Donor parameters from strong-field binding energies

Problem

Model a donor in narrow-gap HgCdTe as a charge +e in a medium of relative permittivity ε, binding an electron of mass μmₑ in an isotropic, parabolic band. In a field B = 8 T along z, the two deepest states that are even in z and have zero angular momentum about z are bound by

E₀ = 2.59 ± 0.02 meV,
E₁ = 0.119 ± 0.002 meV,

counted from the lowest Landau level of the same spin. These data are made for the exercise. Their errors are independent standard deviations; B is taken as error-free. Find μ, ε and their uncertainties.

Forward model

Measure energies in Ry* = μRy/ε² and lengths in εa₀/μ, with Ry the Rydberg energy and a₀ the Bohr radius. The reduced field is γ = ħeB/(2μmₑRy*).

For γ ≫ 1, assume that transverse motion is frozen in the lowest Landau orbital, with probability density proportional to exp(−γρ²/2) at radius ρ. Writing ⟨…⟩ for its average, a state bound by λ²Ry* has an axial wavefunction f obeying

−f″ − 2⟨(ρ² + z²)^(−1/2)⟩f = −λ²f.

Match two solutions in the window γ^(−1/2) ≪ z ≪ 1/ln γ. Integrate outward from f′(0) = 0, treating f as constant and dropping λ²z. Since ⟨ln ρ⟩ = [ln(2/γ) − C]/2, with C Euler's constant,

f′/f ≈ −2⟨arsinh(z/ρ)⟩ ≈ −2 ln z − ln(2γ) − C.

Outside, the potential is −2/z and the decaying solution is the Whittaker function W(1/λ, 1/2; 2λz). Its small-z expansion gives, with ψ the digamma function,

f′/f ≈ −λ − 2[ln(2λz) + ψ(1 − 1/λ) + 2C].

Equating the two cancels ln z:

ln γ = F(λ) ≡ λ + 2 ln λ + 2ψ(1 − 1/λ) + 3C + ln 2.  (1)

We adopt (1) as the model at finite γ. Its logarithmic slope

g(λ) = λF′(λ) = λ + 2 + 2ψ′(1 − 1/λ)/λ

is positive, so one root lies above 1 and one in each interval 1/(n + 1) < λ < 1/n, n = 1, 2, … As γ → ∞, the ground-state binding grows as Ry* ln²γ to leading order, while the poles of ψ drive the excited bindings to Ry*/n².

Inversion

The ratio r = √(E₀/E₁) = λ₀/λ₁ = 4.67 eliminates Ry*. Both states share γ, so

F(λ₁) − F(rλ₁) = 0, with 1/2 < λ₁ < 1.

The left side runs from −∞ to +∞. It rises monotonically: here ψ′(1 − 1/λ₁) > 8 gives g(λ₁) > 18, whereas g(rλ₁) < r + 2 + 4ψ′(1 − 2/r)/r = 10.0. The root is therefore unique.

Numerically, λ₁ = 0.753 and λ₀ = 3.51, so (1) gives γ = 440. Then

Ry* = E₀/λ₀² = 0.210 meV,
μ = ħeB/(2mₑγRy*) = 0.0050,
ε = √(μRy/Ry*) = 18.0.

Error propagation

Let xᵢ = δEᵢ/Eᵢ. Differentiating Eᵢ = λᵢ²Ry* and (1) gives, to first order,

xᵢ = δln Ry* + sᵢ δln γ, with sᵢ = 2/g(λᵢ).

Here s₀ = 0.283 and s₁ = 0.0564. With Δ = s₀ − s₁,

δln γ = (x₀ − x₁)/Δ,
δln Ry* = (s₀x₁ − s₁x₀)/Δ.

Because μ ∝ 1/(γRy*) and ε² ∝ μ/Ry*,

δln μ = [−(1 − s₁)x₀ + (1 − s₀)x₁]/Δ = −4.17x₀ + 3.17x₁,
δln ε = [−(1 − 2s₁)x₀ + (1 − 2s₀)x₁]/(2Δ) = −1.96x₀ + 0.959x₁.

The data errors, 0.77% and 1.7%, contribute in quadrature, giving the model's parameters as

μ = 0.0050 ± 0.0003 (6.2%),
ε = 18.0 ± 0.4 (2.2%).

The mass is relatively less certain than either datum, because the weak field dependence of the energy ratio amplifies errors through 1/Δ = 4.4. E₁ supplies 73% of the mass variance, making it the datum to improve first. A common calibration error, x₀ = x₁ = x, is not amplified: it leaves γ unchanged and shifts both ln μ and ln ε by −x.

The gap between the two binding energies, plotted from (1) in units of Ry* against γ on logarithmic axes, widens only slowly with the field. The data fix this gap through E₀/E₁ = 21.8, which is reached at γ = 440, where the curves have slopes s₀ = 0.283 and s₁ = 0.0564. Because the slopes differ by only Δ = 0.23, a small error in the ratio moves the inferred γ a long way.

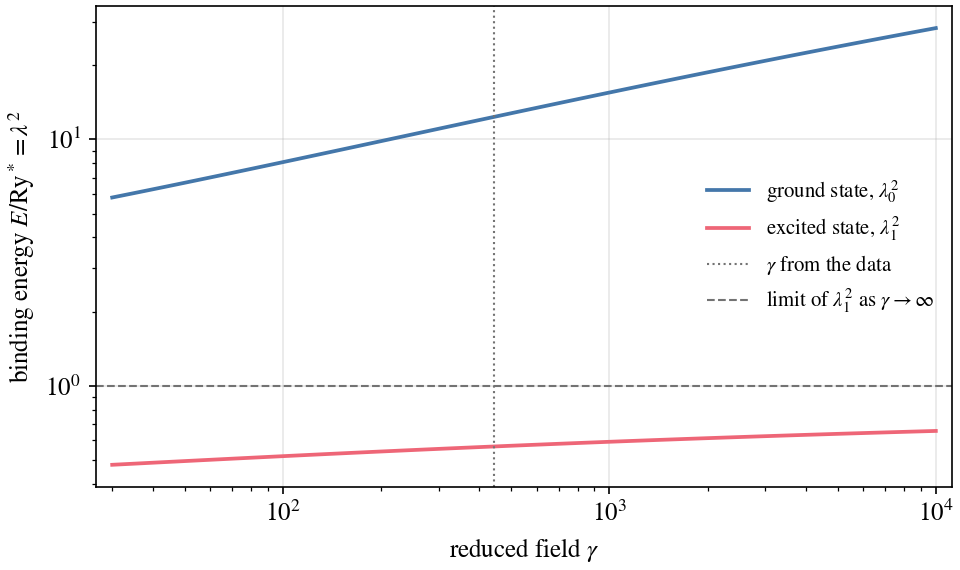

